# Solution key: ion product of water from a cell without liquid junction

**Question.** The cell

$$\mathrm{Pt\,|\,H_2(g)\,|\,NaOH}(m_{\rm OH}),\ \mathrm{NaCl}(m_{\rm Cl})\,|\,\mathrm{AgCl(s)\,|\,Ag(s)}$$

has the reversible voltage $E$. (a) Derive from the Nernst equation how $E$ yields $\mathrm pK_w$ by extrapolation to zero ionic strength. (b) Derive the result again from the total Gibbs energy of the solution. (c) State what each route assumes. (d) Evaluate the readings in the table of part (d).

**Conventions.** $E$ is the potential of the silver electrode minus that of the hydrogen electrode. Each $m_i$ is a molality divided by $m^\circ=1$ mol/kg, and $I=\tfrac12\sum m_i z_i^2$. The standard states are the ideal solution at $m_i=1$ for ions, the pure liquid for water, the pure solids, and ideal hydrogen gas at 1 bar. Hydrogen has unit activity throughout. $M$ is the molar mass of water times $m^\circ$, a pure number. "log" has base 10 and "ln" base e. Hydrogen ions are left out of the material and charge balances, so $I=m_{\rm Na}=m_{\rm Cl}+m_{\rm OH}$.

**Result to be shown.** With

$$P\equiv\frac{F(E-E^\circ)}{RT\ln 10}+\log\frac{m_{\rm Cl}}{m_{\rm OH}},\tag{1}$$

$$P=\mathrm pK_w-\log\frac{\gamma_{\rm Cl}\,a_w}{\gamma_{\rm OH}}=\mathrm pK_w+\sigma I+\text{(terms that vanish faster than }I).\tag{2}$$

There is no term in $\sqrt I$.

## (a) Route A: Nernst equation and activity coefficients (7 marks)

**Voltage.** The half-reactions are $\tfrac12\mathrm{H_2\to H^++e^-}$ on the left and $\mathrm{AgCl+e^-\to Ag+Cl^-}$ on the right. Their sum is

$$\tfrac12\mathrm{H_2+AgCl\to Ag+H^++Cl^-},$$

and one electron passes per formula unit. Hence

$$E=E^\circ-\frac{RT}{F}\ln(a_{\rm H}\,m_{\rm Cl}\gamma_{\rm Cl}).\tag{3}$$

**Equilibrium of water.** From $K_w=a_{\rm H}a_{\rm OH}/a_w$,

$$a_{\rm H}=\frac{K_w\,a_w}{m_{\rm OH}\gamma_{\rm OH}}.\tag{4}$$

Inserting (4) in (3) and dividing by $RT\ln10/F$ gives

$$\frac{F(E-E^\circ)}{RT\ln10}=\mathrm pK_w-\log\frac{m_{\rm Cl}}{m_{\rm OH}}-\log\frac{\gamma_{\rm Cl}a_w}{\gamma_{\rm OH}}.$$

Moving the molality term to the left gives the first equality in (2).

**Ratio of activity coefficients.** Take a series of solutions with fixed $y=m_{\rm Cl}/I$. For $i$ = Na, Cl, OH assume

$$\ln\gamma_i=-a\,\frac{\sqrt I}{1+\sqrt I}+c_iI.\tag{5}$$

The first term is the Debye–Hückel term for charge number $\pm1$, with a common ion-size parameter, assumed to be 1 in these units. Chloride and hydroxide carry the same charge, so this term cancels:

$$\ln\frac{\gamma_{\rm Cl}}{\gamma_{\rm OH}}=(c_{\rm Cl}-c_{\rm OH})I.\tag{6}$$

**Activity of water.** At constant temperature and pressure the Gibbs–Duhem equation reads

$$d\ln a_w=-M\sum_i m_i\,d\ln(m_i\gamma_i).$$

Since $\sum m_i=2I$, the molalities contribute $\sum m_i\,d\ln m_i=2\,dI$. With (5), integration from pure water, where $a_w=1$, gives

$$\ln a_w=-M\left[2I-2a\,S(\sqrt I)+\tfrac12\bar c\,I^2\right],\tag{7}$$

where $\bar c=c_{\rm Na}+y\,c_{\rm Cl}+(1-y)c_{\rm OH}$ and

$$S(s)=\int_0^s\frac{t^2}{(1+t)^2}\,dt=s+\frac{s}{1+s}-2\ln(1+s).\tag{8}$$

For small $s$ the integrand tends to $t^2$, so $S(s)/s^3\to\tfrac13$. The Debye–Hückel term therefore enters $\ln a_w$ first at order $I^{3/2}$.

**Extrapolation.** Equations (6) and (7) turn the first equality in (2) into

$$P=\mathrm pK_w+\sigma I-\frac{2aM}{\ln10}S(\sqrt I)+\frac{M\bar c}{2\ln10}I^2,\tag{9}$$

$$\sigma=\frac{2M-c_{\rm Cl}+c_{\rm OH}}{\ln10}.\tag{10}$$

Thus $P\to\mathrm pK_w$ as $I\to0$, with finite limiting slope $\sigma$.

**Weak neutral acid.** If a buffer of HA and $\mathrm{A^-}$ replaces the hydroxide, then $a_{\rm H}=K_a m_{\rm HA}\gamma_{\rm HA}/(m_{\rm A}\gamma_{\rm A})$ takes the place of (4), and the same substitution gives

$$\frac{F(E-E^\circ)}{RT\ln10}+\log\frac{m_{\rm Cl}m_{\rm HA}}{m_{\rm A}}=\mathrm pK_a-\log\frac{\gamma_{\rm Cl}\gamma_{\rm HA}}{\gamma_{\rm A}}.$$

The Debye–Hückel terms of $\mathrm{Cl^-}$ and $\mathrm{A^-}$ cancel, and HA has none. If (5) holds for both ions and $\ln\gamma_{\rm HA}$ is proportional to $I$, the left side is linear in $I$ with intercept $\mathrm pK_a$.

## (b) Route B: Gibbs energy along an ion exchange (7 marks)

**Reaction in the alkaline solution.** Write the cell reaction without hydrogen ions:

$$\tfrac12\mathrm{H_2+AgCl+OH^-\to Ag+Cl^-+H_2O}.\tag{11}$$

Per mole of electrons, one mole of hydroxide is exchanged for chloride and one mole of water forms. The sodium content stays fixed.

**Gibbs energy of the solution.** Let $n_w$ be the amount of water, $W=Mn_w$ and $m_i=n_i/W$. Take

$$\begin{aligned}\frac{G}{RT}={}&\frac{n_w\mu_w^\circ}{RT}+\sum_i n_i\left[\frac{\mu_i^\circ}{RT}+\ln m_i-1\right]\\&+W f(I)+2W m_{\rm Na}(\beta_{\rm Cl}m_{\rm Cl}+\beta_{\rm OH}m_{\rm OH}).\end{aligned}\tag{12}$$

The function $f$ holds the long-range electrostatic part. It depends on the composition through $I$ alone, with $f(0)=0$ and $f'(I)\to0$ as $I\to0$. The Debye–Hückel limiting law, for which $f'$ is proportional to $\sqrt I$, meets both conditions. The constants $\beta$ describe pairs of unlike ions.

**Derivative along the reaction.** The reversible electrical work gives $-FE=dG_{\rm tot}/d\xi$, where $G_{\rm tot}$ includes the gas and the solids. Along (11), $dn_{\rm Cl}=-dn_{\rm OH}=dn_w=d\xi$.

- The exchange at fixed $W$ leaves $I$ unchanged, so $f$ contributes nothing. The other terms give $\ln(m_{\rm Cl}/m_{\rm OH})+2(\beta_{\rm Cl}-\beta_{\rm OH})I$.
- The added water raises $W$ by $M\,d\xi$ and gives $M\left[-2I+f-If'-2I(\beta_{\rm Cl}m_{\rm Cl}+\beta_{\rm OH}m_{\rm OH})\right]$.

The standard terms add up to

$$\Delta G^\circ=\mu^\circ_{\rm Cl}+\mu^\circ_w+\mu_{\rm Ag}-\mu^\circ_{\rm OH}-\tfrac12\mu_{\rm H_2}-\mu_{\rm AgCl}.$$

By definition, $-FE^\circ=\mu^\circ_{\rm H}+\mu^\circ_{\rm Cl}+\mu_{\rm Ag}-\tfrac12\mu_{\rm H_2}-\mu_{\rm AgCl}$ and $-RT\ln K_w=\mu^\circ_{\rm H}+\mu^\circ_{\rm OH}-\mu^\circ_w$. Subtracting the second from the first gives

$$\Delta G^\circ=-FE^\circ+RT\ln K_w.\tag{13}$$

**Result.** Collecting the terms and using (1),

$$\begin{aligned}P={}&\mathrm pK_w+\frac{1}{\ln10}\Big\{2(M-\beta_{\rm Cl}+\beta_{\rm OH})I\\&-M(f-If')+2MI(\beta_{\rm Cl}m_{\rm Cl}+\beta_{\rm OH}m_{\rm OH})\Big\}.\end{aligned}\tag{14}$$

Because $f(0)=0$ and $f'\to0$, both $f/I$ and $f'$ vanish as $I\to0$, so $f-If'$ vanishes faster than $I$. The last term is of order $I^2$. This proves the extrapolation law in (2).

**Link to the activity coefficients.** The non-ideal part of the exchange derivative is $\ln(\gamma_{\rm Cl}/\gamma_{\rm OH})$, and the water bracket is $\ln a_w$, so (14) also contains the first equality in (2). With $c_{\rm Cl}=2\beta_{\rm Cl}$ and $c_{\rm OH}=2\beta_{\rm OH}$ its slope is (10).

## (c) What each route assumes (2 marks)

**Both routes:** a reversible cell at constant temperature and pressure, unit hydrogen activity, pure solids, no dissolved silver species in the balances, and hydrogen ions left out of the balances.

**Route A:** the mass-action law for water, activity coefficients of the form (5) with one Debye–Hückel term common to all three ions, and a series with fixed ratio $m_{\rm Cl}/m_{\rm OH}$.

**Route B:** a Gibbs energy of the form (12), with an electrostatic part that depends on $I$ alone and with constant pair coefficients. It needs neither an explicit formula for $f$ nor a fixed ratio $m_{\rm Cl}/m_{\rm OH}$.

## (d) Evaluation of the readings (4 marks)

The readings belong to a model cell at 298.15 K with an assumed $E^\circ$ of 0.22 V. In each solution $m_{\rm Cl}=2m_{\rm OH}$, hence $I=3m_{\rm OH}$. Equation (1) gives the last column.

| $m_{\rm OH}$ | $I$ | $E$ / V | $P$ |
|---|---|---|---|
| 0.01 | 0.03 | 1.03056 | 14.0023 |
| 0.02 | 0.06 | 1.03071 | 14.0049 |
| 0.03 | 0.09 | 1.03085 | 14.0072 |
| 0.04 | 0.12 | 1.03099 | 14.0096 |

With bars for mean values, the least-squares line has

$$\sigma=\frac{\sum_k(I_k-\bar I)(P_k-\bar P)}{\sum_k(I_k-\bar I)^2},\qquad \mathrm pK_w=\bar P-\sigma\bar I.$$

The slope is $\sigma=$ 0.081, and the intercept is

**$\mathrm pK_w=$ 14.000, or $K_w=$ 1.00 × 10⁻¹⁴**, for the model cell.

The least-squares line passes close to all four points and meets the horizontal line that marks $\mathrm pK_w$ at $I=0$. Plotted is $P$ from (1) against $I$, at 298.15 K with $E^\circ=$ 0.22 V and $m_{\rm Cl}=2m_{\rm OH}$.

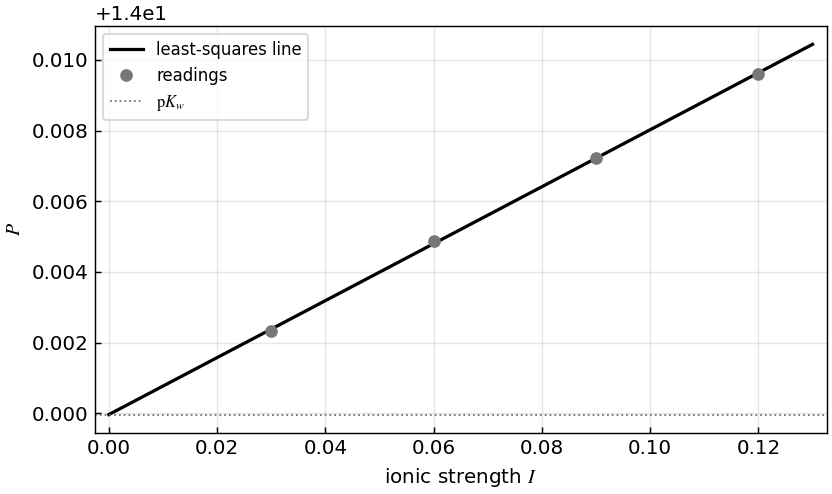

**Check of the straight line.** A water molecule of mass 18.015 amu gives $M=$ 0.01802. With an assumed $a=$ 1.2, the Debye–Hückel term in $\log\gamma$ of a single ion has the magnitude 0.134 at the largest $I$. The part of it that survives in $P$, the third term of (9), has the magnitude 1.7 × 10⁻⁴, less than a hundredth of that.

**Meaning of the slope.** If the fitted slope is taken as the limiting slope, (10) gives $c_{\rm Cl}-c_{\rm OH}=2M-\sigma\ln10=$ −0.15. The negative sign means, by (6), that $\gamma_{\rm Cl}<\gamma_{\rm OH}$ in the model solutions.